\section*{Evaporation over a condensation barrier: comments on the steps}

\paragraph{What the symbols mean.}
A flat surface at uniform temperature $T$ faces a gas of molecules of mass $m$. The $z$ axis is the outward normal and $k$ is Boltzmann's constant. A departing molecule has velocity $\mathbf v$, speed $v$ and polar angle $\theta$ from the normal, with $0\le\theta<\pi/2$. The element of solid angle is $d\Omega=\sin\theta\,d\theta\,d\varphi$. An arriving molecule is labelled by its reversed velocity, so that the same variables serve for both directions. Velocities are taken outside the range of the surface forces, where the potential energy is set to zero. The translational energy $E=mv^2/2$ has a normal and a parallel part,
\begin{equation}
E_n=\tfrac12 mv_z^2=E\cos^2\theta,\qquad E_\parallel=\tfrac12 mv_\parallel^2=E\sin^2\theta .
\end{equation}
A flux is a number of molecules per unit time and per unit area of the surface. A mean, written $\langle\;\rangle$, is taken over the evaporated flux, so that each departing molecule counts once.

\paragraph{What is assumed.}
The results hold under five premises.
\begin{enumerate}
\item The gas is ideal and its translation is classical. The symbol $p$ denotes the pressure at which it is in equilibrium with the surface at the given temperature and composition.
\item A molecule that strikes the surface is either reflected or sticks, that is, joins the condensed phase whole or as its atoms. A molecule that comes out of the condensed phase counts as evaporated.
\item The sticking probability is a step in the normal energy,
\begin{equation}\label{eq:step}
s=\begin{cases}1,&E_n>E_0,\\ 0,&E_n\le E_0,\end{cases}
\end{equation}
with a threshold $E_0\ge0$ that is independent of temperature, parallel velocity, rotation and vibration.
\item The equations of motion of gas and surface, and their equilibrium state, are invariant under time reversal.
\item The rate and the velocity distribution of evaporation are fixed by the temperature and composition of the surface. These are held constant when the gas is pumped away, and the evaporated molecules then neither collide nor return.
\end{enumerate}
Energies are reduced by $kT$:
\begin{equation}
x=\frac{E}{kT},\qquad \xi=\frac{E_n}{kT},\qquad \eta=\frac{E_\parallel}{kT},\qquad \varepsilon=\frac{E_0}{kT}.
\end{equation}

\paragraph{Why the Maxwell distribution needs a factor $v_z$.}
Begin in equilibrium, with number density $n=p/kT$. The molecules of a given velocity that reach an area $dA$ within a time $dt$ are those inside a slanted cylinder of volume $v_z\,dt\,dA$. The arriving flux is therefore the Maxwell density weighted by $v_z$:
\begin{equation}\label{eq:in}
d\Phi_{\rm in}=n\left(\frac{m}{2\pi kT}\right)^{3/2}v_z\,e^{-mv^2/2kT}\,d^3v,\qquad v_z>0 .
\end{equation}
Two sets of coordinates will be needed. In cylindrical coordinates, integration over the azimuth turns $d^3v$ into $2\pi v_\parallel\,dv_\parallel\,dv_z$. With $v_z\,dv_z=(kT/m)\,d\xi$ and $v_\parallel\,dv_\parallel=(kT/m)\,d\eta$,
\begin{equation}\label{eq:cyl}
d\Phi_{\rm in}=\Phi_0\,e^{-\xi}e^{-\eta}\,d\xi\,d\eta,\qquad
\Phi_0=n\sqrt{\frac{kT}{2\pi m}}=\frac{p}{\sqrt{2\pi mkT}} .
\end{equation}
Each exponential integrates to one between zero and infinity, so $\Phi_0$ is the total arriving flux. In spherical coordinates, $d^3v=v^2\,dv\,d\Omega$ and $v_z=v\cos\theta$. With $v^3\,dv=2(kT/m)^2\,x\,dx$,
\begin{equation}\label{eq:sph}
d\Phi_{\rm in}=\Phi_0\,\frac{\cos\theta}{\pi}\;x\,e^{-x}\,dx\,d\Omega .
\end{equation}
The threshold is a fixed limit on $\xi$, which makes \eqref{eq:cyl} the form for totals. The direction appears explicitly in \eqref{eq:sph}, which makes it the form for the angular law.

\paragraph{What detailed balance equates.}
A steady amount of condensed phase requires the total evaporated flux to equal the total sticking flux. That is a single condition, and any emitted distribution with the right total satisfies it. The distribution itself follows from premise 4.

Take a trajectory in which a molecule arrives with velocity $-\mathbf v$ and sticks. Run backwards, it is a trajectory in which a molecule comes out of the condensed phase and departs with velocity $+\mathbf v$. The pairing is one to one, and the two members of a pair have the same equilibrium probability, since reversal preserves both the energy and the volume in phase space. The two processes thus occur at the same rate in every velocity element:
\begin{equation}\label{eq:db}
d\Phi_{\rm ev}=s\,d\Phi_{\rm in}.
\end{equation}
Reversal also carries each state of rotation and vibration into one of the same energy. Because $s$ does not depend on these states, their Boltzmann weights factor out of \eqref{eq:db} and sum to one. The evaporated molecules have the internal distribution of temperature $T$, and every energy below is translational.

\paragraph{Why an equilibrium argument describes a vacuum.}
Equation \eqref{eq:db} has been derived with the gas present. Premise 5 is the separate statement that carries it over: removing the gas removes the arriving and the reflected molecules and leaves $d\Phi_{\rm ev}$ as it was. The pressure in $\Phi_0$ remains the equilibrium pressure $p$ belonging to the state of the surface, whatever the pressure in the chamber.

\paragraph{Where $\exp(-E_0/kT)$ comes from.}
Define the evaporation coefficient $a$ as the ratio of the total evaporated flux $\Phi$ to $\Phi_0$. By \eqref{eq:db} it is also the mean of $s$ over the arriving equilibrium flux, that is, the condensation coefficient of a gas at the temperature of the surface. Inserting \eqref{eq:step} and \eqref{eq:cyl} gives
\begin{equation}\label{eq:a}
a=\int_\varepsilon^\infty e^{-\xi}\,d\xi\int_0^\infty e^{-\eta}\,d\eta=e^{-E_0/kT},
\qquad
\Phi=\frac{p\,e^{-E_0/kT}}{\sqrt{2\pi mkT}} .
\end{equation}
No power of $T$ multiplies the exponential in $a$. The weight $v_z$ has combined with $dv_z$ into the differential of the normal energy, leaving a pure exponential to be integrated from the threshold upwards.

\paragraph{Why the mean energy contains $2kT$.}
Dividing the evaporated flux by its total gives the probability density of a departing molecule,
\begin{equation}\label{eq:joint}
P(\xi,\eta)=e^{-(\xi-\varepsilon)}\,e^{-\eta},\qquad \xi>\varepsilon,\quad \eta>0 .
\end{equation}
The variables $\xi-\varepsilon$ and $\eta$ are independent. Each has a unit exponential distribution, with mean one and variance one. Hence
\begin{equation}\label{eq:mean}
\langle E_n\rangle=E_0+kT,\qquad \langle E_\parallel\rangle=kT,\qquad
\langle E\rangle=2kT+E_0 .
\end{equation}
In a volume of gas, equipartition assigns $kT/2$ to each velocity component. The two parallel components keep that share in the flux, because neither the weight $v_z$ nor the threshold involves them. The weight $v_z$ favours fast molecules and raises the normal share from $kT/2$ to $kT$. The threshold then adds $E_0$, because an exponential cut off below $\varepsilon$ and normalised again is the same exponential displaced by $\varepsilon$.

\paragraph{Why the extra energy is not a higher temperature.}
The density of the total energy $x=\xi+\eta$ follows from \eqref{eq:joint} by integrating along a line of fixed $x$:
\begin{equation}\label{eq:w}
w(x)=\int_\varepsilon^x e^{-(x-\varepsilon)}\,d\xi=(x-\varepsilon)\,e^{-(x-\varepsilon)},\qquad x>\varepsilon ,
\end{equation}
and $w=0$ below $\varepsilon$. This is the spectrum $xe^{-x}$ of a barrier-free surface, moved up by $E_0$ without change of shape. Its maximum lies at $E=E_0+kT$. The variances of the two independent parts add, so its standard deviation is $\sqrt2\,kT$ for every $E_0$. A barrier-free surface with the same mean energy would need the temperature $T^*=T(1+\varepsilon/2)$. Its spectrum would be wider by the factor $1+\varepsilon/2$ and would reach down to zero energy.

\paragraph{A second route to the mean energy.}
Put $\beta=1/kT$. For any sticking probability that depends on the velocity alone, and not on temperature or internal state, \eqref{eq:sph} and \eqref{eq:db} give
\begin{equation}
a=\frac{\beta^2}{\pi}\int d\Omega\,\cos\theta\int_0^\infty s\,E\,e^{-\beta E}\,dE .
\end{equation}
The logarithmic derivative of the prefactor is $2/\beta$, and that of the integral is $-\langle E\rangle$. Therefore
\begin{equation}
\langle E\rangle=2kT-\frac{d\ln a}{d\beta}.
\end{equation}
The excess of the mean energy over $2kT$ equals the Arrhenius energy of the coefficient $a$. For the step, $\ln a=-\beta E_0$, and \eqref{eq:mean} is recovered. The slope in question is that of $a$; the slope of the flux $\Phi$ contains in addition the temperature dependence of $p/\sqrt T$.

\paragraph{Why $\cos^2\theta$ enters the exponent.}
A molecule travelling at angle $\theta$ has the fraction $\cos^2\theta$ of its energy in the normal motion. The condition $E_n>E_0$ thus reads $x>u$, with
\begin{equation}
u=\frac{E_0}{kT\cos^2\theta}=\frac{\varepsilon}{\cos^2\theta}.
\end{equation}
At fixed direction, \eqref{eq:sph} is to be integrated from $u$ upwards. Integration by parts gives
\begin{equation}\label{eq:parts}
\int_u^\infty x\,e^{-x}\,dx=u\,e^{-u}+\int_u^\infty e^{-x}\,dx=(1+u)\,e^{-u},
\end{equation}
and the flux per unit solid angle is
\begin{equation}\label{eq:ang}
\frac{d\Phi_{\rm ev}}{d\Omega}=\frac{\Phi_0}{\pi}\,\cos\theta\,(1+u)\,e^{-u}.
\end{equation}
The factor $\cos\theta$ is the projection of the emitting area. The factor $(1+u)e^{-u}$ is the fraction of the molecules arriving from that direction that stick. For $E_0=0$ it equals one, and \eqref{eq:ang} becomes the cosine law.

\paragraph{How the angular law is normalised.}
Put $c=\cos\theta$, so that $u=\varepsilon/c^2$ and $du/dc=-2u/c$. After integration over the azimuth, $d\Omega$ becomes $2\pi\,dc$ with $0<c\le1$. The integrand is a total derivative:
\begin{equation}\label{eq:anti}
\frac{d}{dc}\left(c^2e^{-u}\right)=2c\,(1+u)\,e^{-u}.
\end{equation}
The bracket vanishes as $c\to0$ and equals $e^{-\varepsilon}$ at $c=1$. The integral of \eqref{eq:ang} over the hemisphere is therefore $\Phi_0e^{-\varepsilon}$, in agreement with \eqref{eq:a}. Since $u-\varepsilon=\varepsilon\tan^2\theta$, the probability per unit solid angle is
\begin{equation}\label{eq:f}
f(\theta)=\frac1\Phi\frac{d\Phi_{\rm ev}}{d\Omega}=\frac{\cos\theta}{\pi}\,(1+u)\,e^{-\varepsilon\tan^2\theta},
\qquad f(0)=\frac{1+\varepsilon}{\pi}.
\end{equation}
At equal total flux, the barrier raises the intensity along the normal by the factor $1+\varepsilon$ over the cosine law. At equal $p$ it raises the intensity in no direction, because $(1+u)e^{-u}\le1$. Integrating \eqref{eq:anti} from $\cos\theta$ to $1$ gives the fraction emitted inside a cone of half-angle $\theta$:
\begin{equation}\label{eq:cone}
C(\theta)=1-\cos^2\theta\;e^{-\varepsilon\tan^2\theta}.
\end{equation}

\paragraph{What turns the molecules towards the normal.}
One mechanism that realises \eqref{eq:step} is a potential depending on $z$ alone, with a single maximum of height $E_0$, behind which every incoming molecule sticks. Energy conservation makes the reduced normal energy at the top $\xi'=\xi-\varepsilon$ and leaves $\eta$ unchanged. By \eqref{eq:joint}, the outgoing molecules cross the top with the density $e^{-\xi'}e^{-\eta}$, which is the barrier-free distribution with its cosine law and its mean energy $2kT$. The descent adds $E_0$ to the normal motion and nothing to the parallel motion, and so bends each path towards the normal.

The final direction obeys $\tan^2\theta=\eta/\xi$. A molecule leaves outside the cone of half-angle $\theta$ when $\eta>\xi\tan^2\theta$, which at given $\xi$ has the probability $e^{-\xi\tan^2\theta}$. Thus
\begin{equation}
1-C(\theta)=\int_\varepsilon^\infty e^{-(\xi-\varepsilon)}\,e^{-\xi\tan^2\theta}\,d\xi
=\frac{e^{-\varepsilon\tan^2\theta}}{1+\tan^2\theta},
\end{equation}
which is \eqref{eq:cone}, obtained this time without spherical coordinates.

\paragraph{Why a directed, energetic flux is compatible with equilibrium.}
An equilibrium gas is isotropic, so its total outgoing flux has the form \eqref{eq:sph}. Subtracting the evaporated part \eqref{eq:db} leaves the reflected part, $(1-s)\,d\Phi_{\rm in}$. Its angular distribution is
\begin{equation}
\frac{d\Phi_{\rm refl}}{d\Omega}=\frac{\Phi_0}{\pi}\,\cos\theta\,\left[1-(1+u)\,e^{-u}\right],
\end{equation}
and it completes \eqref{eq:ang} to the cosine law. Equilibrium imposes that law on the sum of the two parts. The energy balances as well: the molecules that stick have the same distribution as those that evaporate, and bring in $2kT+E_0$ each on average. In vacuum this supply is absent, and evaporation removes the translational energy $\Phi\,(2kT+E_0)$ per unit area and time.

\paragraph{Which power of the cosine corresponds to the law.}
A law $\cos^\nu\theta$ has the constant logarithmic slope $\nu$ with respect to $c$. For \eqref{eq:ang}, the derivative of $\ln(1+u)-u$ with respect to $u$ is $-u/(1+u)$, and $du/d\ln c=-2u$. Hence
\begin{equation}\label{eq:nu}
\frac{d\ln f}{d\ln c}=1+\frac{2u^2}{1+u},\qquad \nu_0=1+\frac{2\varepsilon^2}{1+\varepsilon},
\end{equation}
where $\nu_0$ is the value on the normal. The function $\cos^{\nu_0}\theta$ agrees with $f(\theta)/f(0)$ through order $\theta^2$. For $\varepsilon>0$ the slope grows away from the normal, since $u$ grows with $\theta$ and the derivative of $u^2/(1+u)$ is $u(u+2)/(1+u)^2>0$. Integrating the slope from the normal outwards then gives
\begin{equation}\label{eq:bound}
\frac{f(\theta)}{f(0)}<\cos^{\nu_0}\theta,\qquad 0<\theta<\frac{\pi}{2}.
\end{equation}
The power law matched on the normal overstates the relative intensity at every other angle.

\paragraph{Why $2kT+E_0$ is not the mean energy along the normal.}
Equation \eqref{eq:mean} is an average over the hemisphere. The molecules leaving in one direction have a spectrum proportional to $xe^{-x}$ for $x>u$. One further integration by parts, with \eqref{eq:parts}, gives $\int_u^\infty x^2e^{-x}\,dx=(u^2+2u+2)\,e^{-u}$, so that their mean energy is
\begin{equation}\label{eq:Eth}
\langle E\rangle_\theta=kT\,\frac{u^2+2u+2}{1+u}
=\frac{E_0}{\cos^2\theta}+kT+\frac{kT}{1+u}.
\end{equation}
Its derivative with respect to $u$ is $kT\,[1-(1+u)^{-2}]$, which is positive for $u>0$. With a barrier present, the mean energy therefore rises with angle: oblique molecules must carry more total energy to have the same normal energy. On the normal it is $E_0+kT+kT/(1+\varepsilon)$, which lies below the hemispherical mean by $kT\,\varepsilon/(1+\varepsilon)$.

The two means are consistent. Weighting \eqref{eq:Eth} with $f$ leads again to a total derivative,
\begin{equation}
\int\langle E\rangle_\theta\,f\,d\Omega
=kT\,e^{\varepsilon}\int_0^1 2c\,(u^2+2u+2)\,e^{-u}\,dc
=kT\,e^{\varepsilon}\Bigl[(\varepsilon+2c^2)\,e^{-u}\Bigr]_0^1 ,
\end{equation}
and the right-hand side equals $kT(\varepsilon+2)=2kT+E_0$.

\paragraph{The sizes for nitrogen leaving nitrided iron.}
Let N$_2$, of mass $28.01$ amu, leave a nitrided iron surface at $900$ K. The surface is treated as a model obeying premises 1 to 5. Sticking here means dissociation into two bound atoms, and evaporation means their recombination and departure. The pressure $p$ is the one at which the chemical potential of N$_2$ in the gas is twice that of a nitrogen atom in the solid. We assume a barrier $E_0=0.5$ eV and, for the nitrogen content being held, an equilibrium pressure $p=1$ Pa. The results belong to this model. The metal enters them through these two assumed parameters, so they hold equally for a model nitrided contact metal with the same $E_0$ and $p$.

With $kT=77.6$ meV, the reduced barrier is $\varepsilon=6.45$, and the least normal speed of a departing molecule is $\sqrt{2E_0/m}=1860$ m/s. Equation \eqref{eq:a} gives
\begin{equation}
a=0.00159,\qquad \Phi=26.3\ \text{molecules per nm}^2\text{ per second}.
\end{equation}
By \eqref{eq:mean} the mean translational energy is $0.655$ eV, against $0.155$ eV without a barrier. The standard deviation is $0.110$ eV in both cases. A barrier-free surface would have to be at $T^*=3800$ K to give the same mean.

The intensity along the normal is $7.45$ times that of a cosine source of equal total flux, and the matched exponent \eqref{eq:nu} is $\nu_0=12.2$. Equations \eqref{eq:f}, \eqref{eq:cone} and \eqref{eq:Eth} give the following values; the third and fourth columns obey the bound \eqref{eq:bound}.
\begin{center}
\begin{tabular}{cccccc}
\hline
$\theta$ & $u$ & $f(\theta)/f(0)$ & $\cos^{\nu_0}\theta$ & $C(\theta)$ & $\langle E\rangle_\theta$ (eV)\\
\hline
$0^\circ$ & $6.45$ & $1$ & $1$ & $0$ & $0.588$\\
$15^\circ$ & $6.91$ & $0.646$ & $0.656$ & $0.413$ & $0.623$\\
$25^\circ$ & $7.85$ & $0.265$ & $0.302$ & $0.798$ & $0.695$\\
$40^\circ$ & $11.0$ & $0.0132$ & $0.0391$ & $0.994$ & $0.936$\\
\hline
\end{tabular}
\end{center}
Solving $f(\theta)/f(0)=1/2$ puts the half-intensity angle at $18.6^\circ$, against $60^\circ$ for the cosine law. Solving $C(\theta)=1/2$ shows that half of the nitrogen leaves within $17.0^\circ$ of the normal, against $45^\circ$ without the barrier.

The narrow lobe of the evaporated nitrogen has almost vanished by $40^\circ$, where a cosine source still has $0.77$ of its normal intensity. The figure shows $f(\theta)/f(0)$ against $\theta$ for $E_0=0.5$ eV and $T=900$ K, together with the cosine law and the matched power $\cos^{\nu_0}\theta$ with $\nu_0=12.2$. The power law follows the full result near the normal and lies above it at larger angles, as \eqref{eq:bound} requires.

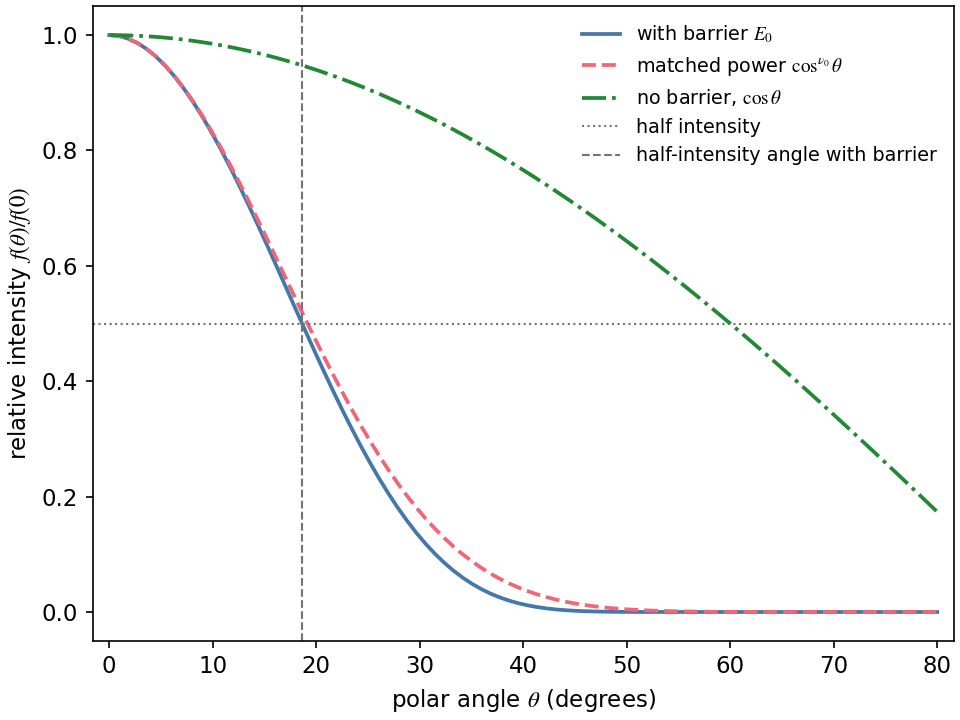

